# Potts φ³ theory: a bare coupling away from its fixed point

## Conventions and result

Weight $e^{-S}$, $d=6-\epsilon$, $\epsilon>0$, $q-1$ field components:
$$S=\int d^dx\left[\tfrac12(\nabla\phi)^2+\tfrac r2\phi^2+\tfrac g6 d_{ijk}\phi_i\phi_j\phi_k\right],\qquad d_{ijk}=\sum_{\alpha=1}^q e_i^\alpha e_j^\alpha e_k^\alpha .$$
The Potts vectors obey $\sum_\alpha e_i^\alpha=0$, $\sum_\alpha e_i^\alpha e_j^\alpha=q\delta_{ij}$ and $\sum_i e_i^\alpha e_i^\beta=q\delta^{\alpha\beta}-1$. Hence
$$d_{ikl}d_{jkl}=q^2(q-2)\delta_{ij},\qquad d_{ilm}d_{jmn}d_{knl}=q^2(q-3)d_{ijk}.$$

Let $K_d$ be the area of the unit sphere divided by $(2\pi)^d$, and $u=K_dq^2g^2\Lambda^{-\epsilon}$. Integrate the shell $\Lambda e^{-dl}<p<\Lambda$, rescale, and measure $r$ in units of $\Lambda^2$. Expand the one-loop term $\tfrac12\mathrm{Tr}\ln(-\nabla^2+r+g\,d\cdot\phi)$, with the shell restriction on the loop momentum $p$ and angular averages taken at $d=6$.

- **Gradient.** The $k^2$ part of $(p+k/2)^{-2}(p-k/2)^{-2}$ averages to $-k^2/(3p^6)$. The self-energy prefactor is $-\tfrac12g^2q^2(q-2)$, so $\eta(u)=(q-2)u/6$.
- **Vertex.** The triangle adds $(q-3)u\,g\,dl$ to $g$. With the rescaling $(\epsilon-3\eta)/2$,
$$\frac{du}{dl}=\epsilon u-\frac{10-3q}{2}u^2 .$$
- **Mass.** To first order in $r$,
$$\frac{dr}{dl}=\left[2+\tfrac56(q-2)u\right]r-\tfrac12(q-2)u .$$
The distance $t$ from the critical trajectory with the same $u(l)$ obeys $dt/dl=[2+\tfrac56(q-2)u]\,t$.

The nonzero fixed point is $u^*=2\epsilon/(10-3q)$. Real $g$ with $q\neq0$ requires $u^*>0$, so $q<10/3$. There
$$\eta=\frac{(q-2)\epsilon}{3(10-3q)},\qquad \frac1\nu=2+\frac{5(q-2)\epsilon}{3(10-3q)} .$$

By the Fortuin–Kasteleyn mapping, $q\to1$ describes bond percolation. To first order in $\epsilon$, with $\beta=\nu(d-2+\eta)/2$ and $\gamma=\nu(2-\eta)$:
$$\eta=-\frac{\epsilon}{21},\quad \nu=\frac12+\frac{5\epsilon}{84},\quad \beta=1-\frac{\epsilon}{7},\quad \gamma=1+\frac{\epsilon}{7}.$$

## Where the assumption enters

If $u(l)=u^*$ at every $l$, $t$ grows as the pure exponential $e^{l/\nu}$. This assumes that the bare coupling is $u^*$. Drop it: let $u(0)=w_0u^*$ with $w_0>0$, and keep the one-loop flow.

## First correction

Set $q=1$ and $w=u/u^*$. Then $dw/dl=\epsilon w(1-w)$, so
$$w(l)=\frac{w_0e^{\epsilon l}}{1+w_0(e^{\epsilon l}-1)},\qquad \int_0^l w\,dl'=\frac1\epsilon\ln\left[1+w_0(e^{\epsilon l}-1)\right].$$

Since $dt/dl=(2-\tfrac{5\epsilon}{21}w)\,t$, stop at $t(l)=1$, where $\xi=e^l/\Lambda$. The initial distance is
$$t_0=w_0^{5/21}(\Lambda\xi)^{-1/\nu}\left[1+B(\Lambda\xi)^{-\epsilon}\right]^{5/21},\qquad B=\frac{1-w_0}{w_0},\quad \frac1\nu=2-\frac{5\epsilon}{21}.$$

The first relative correction to the power law is therefore
$$C=\frac{5}{21}\,B\,(\Lambda\xi)^{-\epsilon}.$$
The correction exponent is $\omega=\epsilon$, minus the slope of the flow at $u^*$. The local exponent $-d\ln t_0/d\ln\xi$ exceeds $1/\nu$ by $\epsilon C$ to this order. For $w_0=1$ the correction vanishes.

## Size on the simple cubic lattice

Put $d=3$, $\epsilon=3$ and lattice constant $a=1$ in the one-loop formulas. The numbers below belong to this truncated model.

**Bare coupling.** Take the Bragg–Williams functional, cut at cubic order in the field and at $k^2$, as the bare action. For Potts bond weight $e^{J\delta_{\sigma\sigma'}}$, its quadratic part is
$$\tfrac12\left[1-\tfrac Jq\,2\sum_{i=1}^3\cos k_i\right]|m_k|^2 .$$
At the mean-field critical point $J/q=1/6$, this becomes $\tfrac12(k^2/6)|m_k|^2$. The site entropy supplies the cubic term $-d_{ijk}m_im_jm_k/(6q)$. Rescaling $m=\sqrt6\,\phi$ gives $q^2g^2=6^3$.

Replace the Brillouin zone by a sphere of equal volume: $\Lambda^3=6\pi^2$. With $K_3=1/(2\pi^2)$,
$$u(0)=\frac{6^3}{2\pi^2\cdot6\pi^2}=\frac{18}{\pi^4},\qquad u^*=\frac67,\qquad w_0=\frac{21}{\pi^4}.$$
Thus $w_0=$ 0.216 and $B=$ 3.64.

| $\xi/a$ | $C$ | full bracket$^{5/21}$ − 1 | shift $3C$ of the local $1/\nu$ |
|---|---|---|---|
| 1 | 0.0146 | 0.0143 | 0.0439 |
| 2 | 0.00183 | 0.00182 | 0.00549 |
| 5 | 1.17 × 10⁻⁴ | 1.17 × 10⁻⁴ | 3.51 × 10⁻⁴ |

The fixed-point value is $1/\nu=9/7$. At $\xi=2a$ the shift is below one hundredth of it, and each doubling of $\xi$ divides $C$ by 8.

The correlation length, as $\Lambda\xi$, is varied from 1 to 10 in the plot of the full local exponent $-d\ln t_0/d\ln\xi$, with $q=1$ and $\epsilon=3$ held fixed and one curve for each bare coupling $w_0$. The curves for the simple cubic value and for $w_0=1/2$ fall to $1/\nu=9/7$ from above, while the curve for $w_0=2$ rises to it from below.

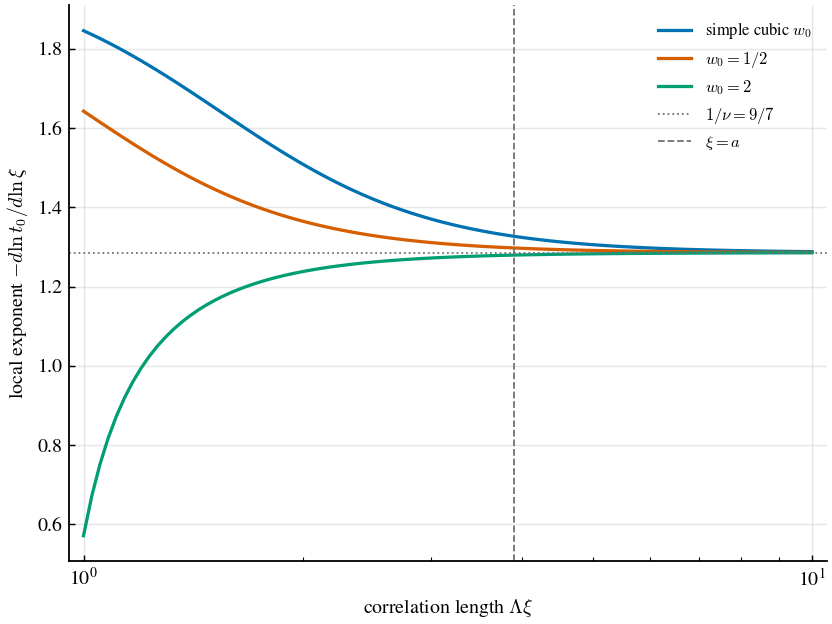

